Dear colleague,

The quartic stiffening of your doubly clamped silicon beam can be treated by a first-order calculation that stays finite when a compressive load cancels the harmonic restoring force. The eight problems below construct this calculation, bound the error of its ground energy and apply the calculation to the beam.

In Problems 1 to 6 I set $\hbar=m=1$, so that $[x,p]=i$, and take
\begin{equation}\label{eq:H}
H=\frac{p^2}{2}+\frac{w^2x^2}{2}+gx^4,\qquad w\ge 0,\quad g>0 .
\end{equation}
The potential is even and confining, so the levels $E_0<E_1<\dots$ are discrete and nondegenerate, and level $n$ has parity $(-1)^n$.

\paragraph{Problem 1. A basis with a free frequency.}
Choose any trial frequency $\Omega>0$ and split the Hamiltonian as
\begin{equation}\label{eq:split}
H=H_\Omega+V,\qquad H_\Omega=\frac{p^2}{2}+\frac{\Omega^2x^2}{2},\qquad V=\frac{w^2-\Omega^2}{2}\,x^2+gx^4 .
\end{equation}
Find the matrix of $H$ in the eigenstates $|n\rangle$ of $H_\Omega$.

\paragraph{Solution.}
Write $x=(a+a^\dagger)/\sqrt{2\Omega}$, with $a|n\rangle=\sqrt{n}\,|n-1\rangle$. The matrix of $(a+a^\dagger)^2$ has diagonal elements $2n+1$, and elements $\sqrt{(n+1)(n+2)}$ between $n$ and $n+2$. Its square is the matrix of $(a+a^\dagger)^4$, whose diagonal is
\begin{equation}
(2n+1)^2+(n+1)(n+2)+n(n-1)=3(2n^2+2n+1).
\end{equation}
Between $n$ and $n+2$ the square has two contributions, which add to $(4n+6)\sqrt{(n+1)(n+2)}$. Between $n$ and $n+4$ it has one, the product of two successive steps. Adding the eigenvalue $(n+\frac12)\Omega$ of $H_\Omega$ on the diagonal gives
\begin{equation}\label{eq:diag}
H_{nn}=(2n+1)\left(\frac{\Omega}{4}+\frac{w^2}{4\Omega}\right)+\frac{3g(2n^2+2n+1)}{4\Omega^2},
\end{equation}
\begin{equation}\label{eq:two}
H_{n+2,n}=\sqrt{(n+1)(n+2)}\left[\frac{w^2-\Omega^2}{4\Omega}+\frac{g(4n+6)}{4\Omega^2}\right],
\end{equation}
\begin{equation}\label{eq:four}
H_{n+4,n}=\frac{g}{4\Omega^2}\sqrt{(n+1)(n+2)(n+3)(n+4)} .
\end{equation}
The matrix is real and symmetric, and all elements not given by these formulas or their transposes vanish.

\paragraph{Problem 2. The ordinary series.}
For $w>0$, expand $E_0$ through second order in $g$. Compare its behaviour as $w\to0$ with what a change of length scale requires.

\paragraph{Solution.}
Ordinary Rayleigh--Schr\"odinger theory is the choice $\Omega=w$. The ground state then couples to $|2\rangle$ through $H_{20}=6\sqrt2\,g/(4w^2)$ and to $|4\rangle$ through $H_{40}=\sqrt{24}\,g/(4w^2)$. The excitation energies are $2w$ and $4w$, so the two second-order contributions are $-9g^2/(4w^5)$ and $-3g^2/(8w^5)$. Hence
\begin{equation}\label{eq:RS}
E_0=\frac{w}{2}+\frac{3g}{4w^2}-\frac{21g^2}{8w^5}+O(g^3).
\end{equation}
The expansion parameter is $g/w^3$, and both corrections diverge as $w\to0$ at fixed $g$.

Now substitute $x=g^{-1/6}\xi$ and $p=g^{1/6}p_\xi$, which preserves the commutator:
\begin{equation}\label{eq:scale}
H=g^{1/3}\left[\frac{p_\xi^2}{2}+\frac{w^2}{g^{2/3}}\,\frac{\xi^2}{2}+\xi^4\right].
\end{equation}
At $w=0$ the bracket is a confining Hamiltonian without parameters. Each level is then a finite number times $g^{1/3}$, a dependence that the terms of \eqref{eq:RS} do not reproduce.

\paragraph{Problem 3. First order in $\delta$ and minimal sensitivity.}
Define $H(\delta)=H_\Omega+\delta\,V$. Expand its lowest eigenvalue through first order in $\delta$ at fixed $\Omega$, set $\delta=1$, and call the result $W_1(\Omega)$. Find the values of $\Omega$ at which $W_1$ is stationary.

\paragraph{Solution.}
The zeroth order is $\Omega/2$, and the coefficient of $\delta$ is
\begin{equation}
\langle0|V|0\rangle=\frac{w^2-\Omega^2}{4\Omega}+\frac{3g}{4\Omega^2}.
\end{equation}
Their sum is $H_{00}$:
\begin{equation}\label{eq:W1}
W_1(\Omega)=\frac{\Omega}{4}+\frac{w^2}{4\Omega}+\frac{3g}{4\Omega^2}.
\end{equation}
Since $H(1)=H$ for every $\Omega$, the level $E_0$ does not depend on $\Omega$, and the dependence in \eqref{eq:W1} comes from the truncation. The principle of minimal sensitivity is the prescription to evaluate the truncated sum where this dependence vanishes to first order. The derivative is
\begin{equation}\label{eq:slope}
\frac{dW_1}{d\Omega}=\frac14\left(1-\frac{w^2}{\Omega^2}-\frac{6g}{\Omega^3}\right),
\end{equation}
so the chosen frequency $\Omega_*$ obeys
\begin{equation}\label{eq:cubic}
\Omega_*^3-w^2\Omega_*-6g=0 .
\end{equation}
The bracket in \eqref{eq:slope} rises monotonically from $-\infty$ to $1$ as $\Omega$ runs over the positive axis. There is therefore one positive root, it exceeds $w$, and it is the global minimum of $W_1$.

Introduce the fraction of the trial stiffness $\Omega_*^2$ that the quartic term supplies,
\begin{equation}\label{eq:s}
s=\frac{6g}{\Omega_*^3}=1-\frac{w^2}{\Omega_*^2},\qquad 0<s\le1 .
\end{equation}
Eliminating $w$ and $g$ from \eqref{eq:W1} gives the optimized energy
\begin{equation}\label{eq:Wstar}
W_*=W_1(\Omega_*)=\frac{\Omega_*}{4}+\frac{(1-s)\Omega_*}{4}+\frac{s\,\Omega_*}{8}=\frac{(4-s)\,\Omega_*}{8}.
\end{equation}
Unlike $g/w^3$, the parameter $s$ stays bounded as $w\to0$.

\paragraph{Problem 4. An error bar.}
Show that $W_*$ is the lowest variational bound obtainable from a real Gaussian centred at the origin. Then bound $W_*-E_0$ from above for all $w\ge0$ and $g>0$.

\paragraph{Solution.}
The state $|0\rangle$ has the wave function
\begin{equation}\label{eq:gauss}
\psi_\Omega(x)=\left(\frac{\Omega}{\pi}\right)^{1/4}e^{-\Omega x^2/2},\qquad \langle x^2\rangle=\frac{1}{2\Omega},
\end{equation}
and $W_1=H_{00}$ is the expectation value of $H$ in it. The Rayleigh--Ritz principle gives $W_1(\Omega)\ge E_0$ for every width. By Problem 3 the stationary point is the minimum over widths, so at this order minimal sensitivity and Gaussian variation give the same energy.

For the other side, set $n=0$ in \eqref{eq:two}:
\begin{equation}
H_{20}=-\frac{\sqrt2}{4\Omega^2}\left(\Omega^3-w^2\Omega-6g\right).
\end{equation}
This vanishes at $\Omega_*$, so the optimized Gaussian couples to the single state $|4\rangle$. Its energy variance is
\begin{equation}\label{eq:var}
\sigma^2=\langle0|(H-W_*)^2|0\rangle=H_{40}^2=\frac{3g^2}{2\Omega_*^4}=\frac{s^2\Omega_*^2}{24}.
\end{equation}
Next we need a lower bound on $E_2$, the second even level. With $\Omega_*^2-w^2=6g/\Omega_*$, completing the square in $V$ gives
\begin{equation}
H=H_{\Omega_*}+g\left(x^2-\frac{3}{2\Omega_*}\right)^2-\frac{3s\,\Omega_*}{8}.
\end{equation}
The squared term is nonnegative, so the min--max theorem yields
\begin{equation}
E_2\ge B=\left(\frac52-\frac{3s}{8}\right)\Omega_*,\qquad B-W_*=\left(2-\frac{s}{4}\right)\Omega_*>0 .
\end{equation}
On even states the operator $(H-E_0)(H-B)$ has no negative eigenvalue: it vanishes on the ground state, and both factors are nonnegative on the higher even states. Its expectation value in the Gaussian therefore satisfies
\begin{equation}
\sigma^2-(W_*-E_0)(B-W_*)\ge0 ,
\end{equation}
which is Temple's inequality. Inserting \eqref{eq:var} and dividing by \eqref{eq:Wstar}, we obtain
\begin{equation}\label{eq:bound}
0\le\frac{W_*-E_0}{W_*}\le\frac{4s^2}{3(8-s)(4-s)}\le\frac{4}{63}.
\end{equation}
The last step holds because the function of $s$ increases up to $s=1$. At any coupling, then, the error is at most $6.35$ percent of $W_*$.

\paragraph{Problem 5. Weak and strong coupling.}
Expand $W_*$ for small $g/w^3$, evaluate it at $w=0$, and compare each result with $E_0$.

\paragraph{Solution.}
For weak coupling \eqref{eq:cubic} gives $\Omega_*=w+3g/w^2+O(g^2)$. Because $W_1$ is stationary, the change of $\Omega_*$ with $g$ drops out of the total derivative:
\begin{equation}
\frac{dW_*}{dg}=\frac{3}{4\Omega_*^2}=\frac{3}{4w^2}-\frac{9g}{2w^5}+O(g^2).
\end{equation}
Integrating from $W_*=w/2$ at $g=0$ gives
\begin{equation}\label{eq:weak}
W_*=\frac{w}{2}+\frac{3g}{4w^2}-\frac{9g^2}{4w^5}+O(g^3).
\end{equation}
This reproduces the first-order term of \eqref{eq:RS} and the part of the second-order term that comes from $|2\rangle$. The leading error, $3g^2/(8w^5)$, is the missing contribution of $|4\rangle$.

At $w=0$ we have $s=1$ and $\Omega_*=(6g)^{1/3}$, so
\begin{equation}\label{eq:strong}
W_*=\frac38\,(6g)^{1/3}=0.6814\,g^{1/3},
\end{equation}
with the power of $g$ that \eqref{eq:scale} requires. For comparison, diagonalize the matrix \eqref{eq:diag}--\eqref{eq:four} at $\Omega=\Omega_*$ in the lowest 30 states. Its two lowest eigenvalues are
\begin{equation}\label{eq:num}
E_0\simeq 0.6680\,g^{1/3},\qquad E_1\simeq 2.394\,g^{1/3},
\end{equation}
and enlarging the basis to 40 states leaves these figures unchanged. The value \eqref{eq:strong} lies $2.0$ percent above the numerical ground level, inside the bound \eqref{eq:bound}.

\paragraph{Problem 6. The lowest transition.}
Apply the same prescription to the first excited level, and estimate the transition frequency $E_1-E_0$.

\paragraph{Solution.}
Through first order in $\delta$, at $\delta=1$, the level is \eqref{eq:diag} with $n=1$:
\begin{equation}
U(\Omega)=\frac{3\Omega}{4}+\frac{3w^2}{4\Omega}+\frac{15g}{4\Omega^2}.
\end{equation}
This is three times \eqref{eq:W1} with $g$ replaced by $5g/3$. The solution of Problem 3 therefore carries over, and the minimum $U_*$ lies at the positive root $\Omega_1$ of a second cubic:
\begin{equation}\label{eq:odd}
\Omega_1^3-w^2\Omega_1-10g=0,\qquad U_*=\frac{3\Omega_1}{8}\left(4-\frac{10g}{\Omega_1^3}\right).
\end{equation}
The trial state is odd and hence orthogonal to the ground state, so $U_*\ge E_1$. Our estimate of the transition frequency is $\Delta=U_*-W_*$. Its error is the difference of two nonnegative errors, so the variational principle does not fix its sign.

For weak coupling, the same replacement in \eqref{eq:weak} gives $U_*=3w/2+15g/(4w^2)+O(g^2)$, and thus
\begin{equation}\label{eq:gapweak}
\Delta=w+\frac{3g}{w^2}+O(g^2).
\end{equation}
These two terms are also the ordinary first-order result, $H_{11}-H_{00}$ at $\Omega=w$. At $w=0$ we find instead
\begin{equation}\label{eq:gapstrong}
\Delta=\left(\frac98\,10^{1/3}-\frac38\,6^{1/3}\right)g^{1/3}=1.742\,g^{1/3},
\end{equation}
which is $0.97$ percent above the difference of the numerical levels \eqref{eq:num}.

\paragraph{Problem 7. From the beam to the oscillator.}
Model your beam as an undamped, linearly elastic Euler--Bernoulli beam of length $L$, width $b$, thickness $t<b$, density $\rho$ and Young's modulus $Y$. It bends in the thickness direction, with cross section $A=bt$ and second moment $I=bt^3/12$. The clamps are fixed at a spacing for which the straight beam carries a compressive force $P$. Assume small slopes, omit axial and rotary inertia, and restrict the deflection to one shape,
\begin{equation}
u(z)=q\,\sin^2(\pi z/L),\qquad 0\le z\le L ,
\end{equation}
where $q$ is the midpoint displacement. Reduce this model to \eqref{eq:H}.

\paragraph{Solution.}
The shape has zero displacement and zero slope at both clamps. Without axial inertia the axial strain $\varepsilon$ is uniform, and it is the imposed compression plus the elongation caused by bending:
\begin{equation}
\varepsilon=-\frac{P}{YA}+\frac{1}{2L}\int_0^L u'^2\,dz .
\end{equation}
Add the stretching energy $YAL\varepsilon^2/2$ to the bending energy and drop a constant. The potential energy is
\begin{equation}
\mathcal V=\frac{YI}{2}\int_0^L u''^2\,dz-\frac{P}{2}\int_0^L u'^2\,dz+\frac{YA}{8L}\left(\int_0^L u'^2\,dz\right)^2 .
\end{equation}
The integrals of $u^2$, $u'^2$ and $u''^2$ are $3Lq^2/8$, $\pi^2q^2/(2L)$ and $2\pi^4q^2/L^3$. The first turns the kinetic energy into $m\dot q^2/2$, and the other two give the Duffing potential
\begin{equation}
\mathcal V=\frac12\,m\omega_0^2\left(1-\frac{P}{P_c}\right)q^2+\beta q^4 ,
\end{equation}
with
\begin{equation}\label{eq:beam}
m=\frac38\,\rho AL,\qquad \omega_0^2=\frac{16\pi^4YI}{3\rho AL^4},\qquad P_c=\frac{4\pi^2YI}{L^2},\qquad \beta=\frac{\pi^4YA}{32L^3}.
\end{equation}
The harmonic stiffness vanishes at the buckling load $P_c$, where the chosen shape solves the linear equilibrium equation $YIu''''+Pu''=0$.

Quantize $q$, and measure lengths in units of $\sqrt{\hbar/(m\omega_0)}$ and energies in units of $\hbar\omega_0$. The Hamiltonian becomes \eqref{eq:H} with
\begin{equation}\label{eq:map}
w^2=1-\frac{P}{P_c},\qquad g=\frac{\hbar\beta}{m^2\omega_0^3}.
\end{equation}
The premise $w^2\ge0$ restricts the load to $P\le P_c$. Within that range you change $w$ at fixed $g$ by changing the load. With $f_0=\omega_0/2\pi$, the lowest transition frequency is estimated as $f=f_0\Delta$, and the optimized Gaussian has the root-mean-square displacement
\begin{equation}\label{eq:rms}
q_{\mathrm{rms}}=\sqrt{\frac{\hbar}{2m\omega_0\Omega_*}} .
\end{equation}

\paragraph{Problem 8. The silicon nanobeam.}
Take a beam along $[100]$ with $L=1000$ nm, $b=20$ nm and $t=10$ nm. Give it the compiled bulk elastic constants of silicon, $C_{11}=165.64$ GPa and $C_{12}=63.94$ GPa (Oses 2018), and an assumed density $\rho=2300$ kg/m$^3$. The results are those of this model beam. Follow its lowest transition from zero load to the buckling load.

\paragraph{Solution.}
Under uniaxial stress along a cube axis, the vanishing of the lateral stresses makes each lateral strain $-C_{12}/(C_{11}+C_{12})$ times the axial strain. Therefore
\begin{equation}
Y=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}}=130\ \mathrm{GPa}.
\end{equation}
Equation \eqref{eq:beam} gives $m=1.72 \times 10^{-19}$ kg, $f_0=78.7$ MHz and $\beta=0.494$ meV/nm$^4$. Buckling occurs at a compressive strain $P_c/(YA)=329$ parts per million (ppm). From \eqref{eq:map}, the coupling is $g=2.32 \times 10^{-9}$.

At zero load $w=1$, and \eqref{eq:gapweak} puts the transition above $f_0$ by $3gf_0=0.547$ Hz. Since $\Omega_*>1$ implies $s<6g$, the relative error of the ground energy is below $8.1 \times 10^{-18}$ by \eqref{eq:bound}.

As you raise the load, $\Omega_*$ falls and $s$ grows. The quartic term supplies half the trial stiffness when $\Omega_*^3=12g$ and $w^2=\Omega_*^2/2$, that is, at
\begin{equation}
1-\frac{P}{P_c}=\frac12\,(12g)^{2/3}=4.59\ \mathrm{ppm}.
\end{equation}
The table covers loads on both sides of this point. Its last four columns are frequencies in kHz: the harmonic value $f_0w$, the ordinary first-order value from \eqref{eq:gapweak}, the optimized value from \eqref{eq:cubic}, \eqref{eq:Wstar} and \eqref{eq:odd}, and the result of the 30-state diagonalization.

\begin{center}
\begin{tabular}{cccccc}
\hline
$1-P/P_c$ (ppm) & $s$ & harmonic & ordinary & optimized & numerical \\
\hline
$100$ & $0.0136$ & $787.4$ & $792.8$ & $792.8$ & $792.8$ \\
$10$ & $0.273$ & $249.0$ & $303.7$ & $290.6$ & $290.1$ \\
$1$ & $0.845$ & $78.7$ & $626.0$ & $193.9$ & $192.3$ \\
$0$ & $1$ & $0$ & diverges & $181.5$ & $179.8$ \\
\hline
\end{tabular}
\end{center}

In every row the optimized frequency is within 1 percent of the numerical one. In the third row the ordinary first-order frequency is already $3.3$ times the numerical one.

The optimized frequency levels off near 181.5 kHz as the load approaches $P_c$, while the harmonic value falls toward zero and the ordinary first-order value turns upward and diverges. The figure shows all three against $1-P/P_c$ for your beam, at fixed $g=2.32 \times 10^{-9}$, together with the numerical values of the table. The curves merge far from buckling and are already well apart at the marked load, $1-P/P_c=4.59$ ppm, where the quartic term supplies half the trial stiffness.

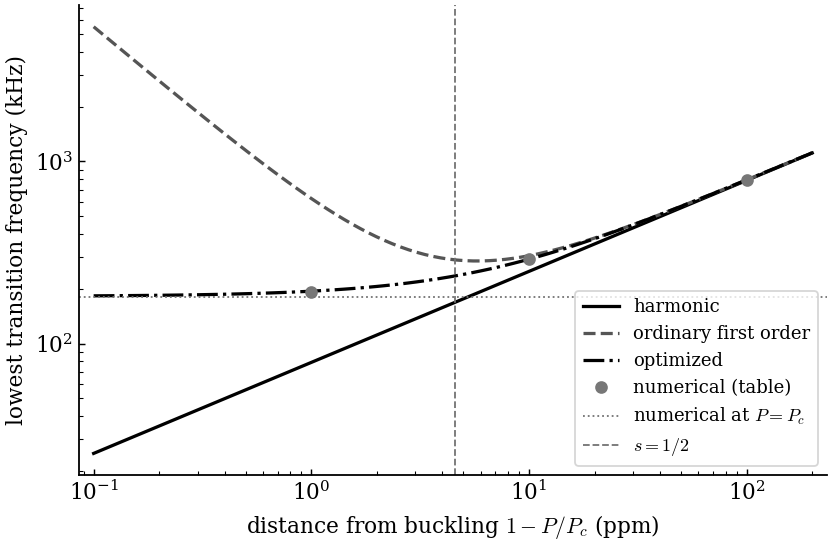

At $P=P_c$ the bending stiffness cancels from the result, because $\omega_0g^{1/3}=(\hbar\beta/m^2)^{1/3}$. Equations \eqref{eq:strong} and \eqref{eq:gapstrong} become
\begin{equation}
\hbar\omega_0W_*=\frac{3\hbar}{8}\left(\frac{6\hbar\beta}{m^2}\right)^{1/3},\qquad
f=\frac{1.742}{2\pi}\left(\frac{2\pi^4\hbar Y}{9\rho^2AL^5}\right)^{1/3}.
\end{equation}
The ground energy divided by $h$ is $71.0$ kHz, which is $2.0$ percent above the numerical value. Equation \eqref{eq:rms} gives $q_{\mathrm{rms}}=16.0$ pm, and at this displacement the largest slope is $\pi q_{\mathrm{rms}}/L=5.0 \times 10^{-5}$, consistent with the premise of small slopes. In thermal equilibrium the first excited level holds less than $1/e$ of the ground-state population at temperatures below $\hbar\omega_0(E_1-E_0)/k_B\simeq 0.0086$ mK, evaluated with the numerical levels \eqref{eq:num}. At the buckling load, where its harmonic frequency is zero, the model of your beam thus keeps a lowest transition set by $\hbar$, the modal mass and the Duffing stiffening. The optimized estimate of its frequency is $f=181.5$ kHz, and the numerical value is $179.8$ kHz.

With best regards,

Your colleague in theory